\textbf{Lecturer:} Here is the problem. Two ZrNiSn samples, one n-type and one p-type, are described by the same two-band model. Its assumed parameters are a temperature-independent gap $E_g=0.5$ eV, a density-of-states mass of $2\,m_e$ in each band, and an electron-to-hole mobility ratio of 5 at all temperatures. Each sample has a net density $N=0.01$ nm$^{-3}$ of fully ionised dopants. The bands are parabolic and isotropic, acoustic phonons scatter the carriers, and Boltzmann statistics hold. Between 350 K and 800 K, find the peak thermopower with the sign of the majority carriers. Then find the gap that each peak gives through
\begin{equation}
E_g\approx 2e|S|_{\max}T_{\max}. \label{gs}
\end{equation}

\textbf{Student:} Both samples have the same gap. Surely they give the same answer?

\textbf{Lecturer:} Let's derive it and see. Take $e>0$ and $g=E_g/k_BT$. Let $\eta$ be the Fermi level measured from a band edge into that band, in units of $k_BT$. Subscripts $M$ and $m$ mean majority and minority. What is the thermopower of one band?

\textbf{Student:} The mean energy carried relative to the Fermi level, divided by charge and temperature. But what weights the mean?

\textbf{Lecturer:} In the relaxation-time Boltzmann equation the weight is squared velocity, times relaxation time, times density of states, times $-\partial f/\partial E$. For kinetic energy $\varepsilon k_BT$ the first three go as $\varepsilon$, $\varepsilon^{-1/2}$ and $\varepsilon^{1/2}$, and the last as $e^{-\varepsilon}$. Hence
\begin{equation}
\langle\varepsilon\rangle=\frac{\int_0^\infty \varepsilon^2e^{-\varepsilon}\,d\varepsilon}{\int_0^\infty \varepsilon e^{-\varepsilon}\,d\varepsilon}=2,
\qquad |S_i|=\frac{k_B}{e}(2-\eta_i).
\end{equation}
Electrons contribute with a negative sign, holes with a positive one. The bands conduct in parallel, so their thermopowers are weighted by conductivity. Counted positive for the majority sign, the reduced thermopower $s=e|S|/k_B$ is
\begin{equation}
s=\frac{\sigma_M(2-\eta_M)-\sigma_m(2-\eta_m)}{\sigma_M+\sigma_m}. \label{two}
\end{equation}

\textbf{Student:} That has two Fermi-level variables and two conductivities. Where does the gap enter?

\textbf{Lecturer:} Through $\eta_M+\eta_m=-g$. Write the density ratio as $n_M/n_m=e^{2u}$. With equal masses, $\eta_M-\eta_m=2u$, so $\eta_M=u-g/2$ and $\eta_m=-u-g/2$. Let $w$ be the majority-to-minority ratio of weighted mobilities, that is, of mobility times mass to the power $3/2$. Equal masses make it the mobility ratio: $w=5$ for the n-type sample and $w=1/5$ for the p-type one. Then $\sigma_M/\sigma_m=we^{2u}=e^{2y}$ with $y=u+\frac12\ln w$, and (\ref{two}) becomes
\begin{equation}
s=B\tanh y-u,\qquad B=2+\frac g2. \label{s}
\end{equation}

\textbf{Student:} So I maximise over $u$?

\textbf{Lecturer:} That would vary the doping at fixed temperature. Here the doping is fixed, and $u$ follows from neutrality. Since $n_M=n_ie^u$ and $n_m=n_ie^{-u}$, the condition $n_M-n_m=N$ reads $2n_i\sinh u=N$. With $n_i=2(2\pi m^*k_BT/h^2)^{3/2}e^{-g/2}$ and $k_BT=E_g/g$,
\begin{equation}
\sinh u=\frac{N}{2N_g}\,g^{3/2}e^{g/2},\qquad
N_g=2\left(\frac{2\pi m^*E_g}{h^2}\right)^{3/2}. \label{neutral}
\end{equation}
For our data $N_g=6.04$ nm$^{-3}$. Now differentiate.

\textbf{Student:} The logarithm of (\ref{neutral}) gives $du/dg=(g+3)\tanh u/(2g)$. As $E_g$ is constant, $dS/dT=0$ means $ds/dg=0$. From (\ref{s}) I get
\begin{equation}
g\tanh y=(g+3)\left(1-\frac{B}{\cosh^2y}\right)\tanh u. \label{peak}
\end{equation}
I see no factor of 2 for the gap rule in there.

\textbf{Lecturer:} Start with balanced bands, $w=1$. Then $y=u$, the hyperbolic tangents cancel, and
\begin{equation}
\cosh^2u=\frac{(g+3)(g+4)}{6}. \label{bal}
\end{equation}
Because $u<\ln(2\cosh u)$, this $u$ grows no faster than a logarithm of $g$, while $B\tanh u$ grows as $g/2$. So $s/g\to1/2$ for large $g$, and
\begin{equation}
\frac{E_g}{e|S|_{\max}T_{\max}}=\frac gs\to2.
\end{equation}
That is rule (\ref{gs}).

\textbf{Student:} A limit isn't a sample. What happens at finite $g$?

\textbf{Lecturer:} Solve (\ref{neutral}) and (\ref{bal}) together for a balanced reference with our gap, masses and doping. The root is $g=10.6$, with $u=2.43$ and $s=4.75$. The ratio $g/s$ is 2.23, so the rule returns 0.448 eV instead of 0.5 eV.

\textbf{Student:} And at that peak the minority carriers must carry a good part of the current?

\textbf{Lecturer:} Their share of the conductivity is $1/(1+e^{2y})$, which is 0.763 percent. The peak marks where the growth of their opposing contribution cancels the rise of the majority thermopower. Now do the n-type sample.

\textbf{Student:} I put $y=u+\frac12\ln 5$ into (\ref{peak}) and solve it with (\ref{neutral}). That gives $g=9.32$ and $u=1.64$, and (\ref{s}) gives $s=4.92$. With $k_B=0.0862$ meV/K,
\begin{equation}
T_{\max}=\frac{E_g}{gk_B}=623\ \mathrm{K},\qquad
|S|_{\max}=\frac{k_B}{e}s=0.424\ \mathrm{mV/K}.
\end{equation}
The estimated gap is
\begin{equation}
2e|S|_{\max}T_{\max}=2e\,(0.424\ \mathrm{mV/K})(623\ \mathrm{K})=0.528\ \mathrm{eV}.
\end{equation}
For the p-type sample I change the sign of the logarithm and find $g=12.0$, $u=3.31$ and $s=4.57$.

\textbf{Lecturer:} Collect the results, with the true sign of $S$:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $w$ & $T_{\max}$ (K) & $S$ at peak (mV/K) & Estimated gap (eV)\\
\hline
n-type & 5 & 623 & $-$0.424 & 0.528\\
p-type & 1/5 & 484 & $+$0.394 & 0.382\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} One gap went in and two came out. Doesn't that mean the n-type sample has a wider gap?

\textbf{Lecturer:} No, we put the same $E_g$ into both. Neutrality contains no mobilities, so at a given temperature both samples have the same $u$. But $y$ is larger in the n-type sample by $\ln 5$, and $\tanh y$ increases with $y$. By (\ref{s}), its reduced thermopower is therefore larger at every temperature. Its slow minority holes cancel less of the electron thermopower; in the p-type sample the minority electrons are the mobile ones and cancel more.

Where would each peak have to lie for the rule to return the true gap? On the curve $E_g/(2eT)$, plotted here with $|S|$ of both samples against temperature, for fixed $E_g=0.5$ eV, $m^*=2\,m_e$, $N=0.01$ nm$^{-3}$ and an electron-to-hole mobility ratio of 5. The n-type peak lies above that curve and the p-type peak below it, so the first overestimates the gap and the second underestimates it.

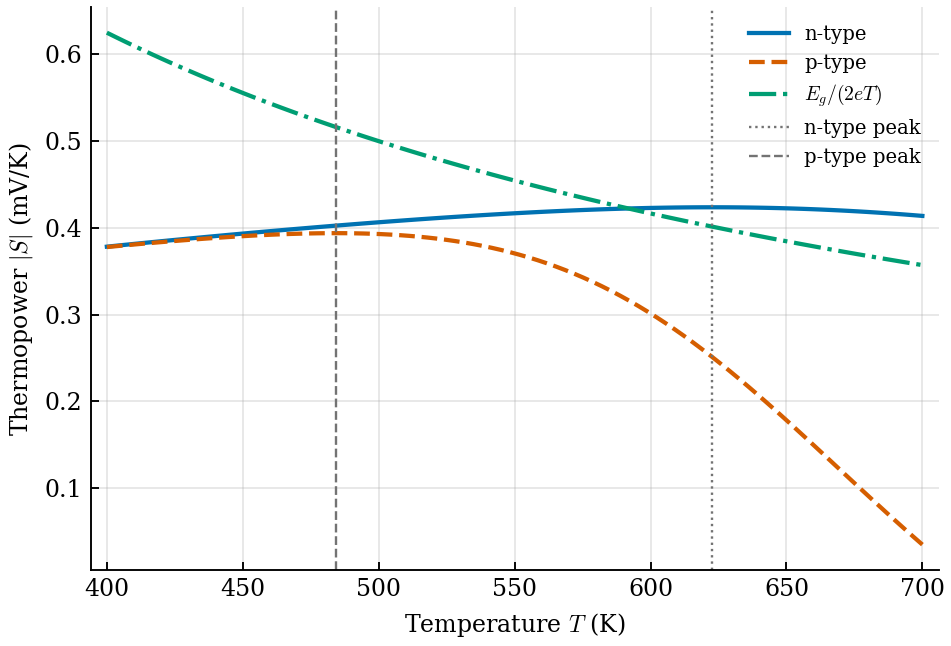

\textbf{Student:} Could Boltzmann statistics have failed at these peaks instead?

\textbf{Lecturer:} Check $\eta_M=u-g/2$. It is −3.02 for the n-type sample and −2.68 for the p-type one, so the Fermi level lies more than $2k_BT$ outside the majority band. Since $u>0$, it lies still farther from the minority band.

\textbf{Student:} Then the answer is 0.528 eV from the n-type peak and 0.382 eV from the p-type peak, for a model gap of 0.5 eV. The difference comes from the mobility ratio.

\textbf{Lecturer:} Yes. These numbers belong to the model with its assumed parameters. In it, the n-type peak overestimates the gap and the p-type peak underestimates it.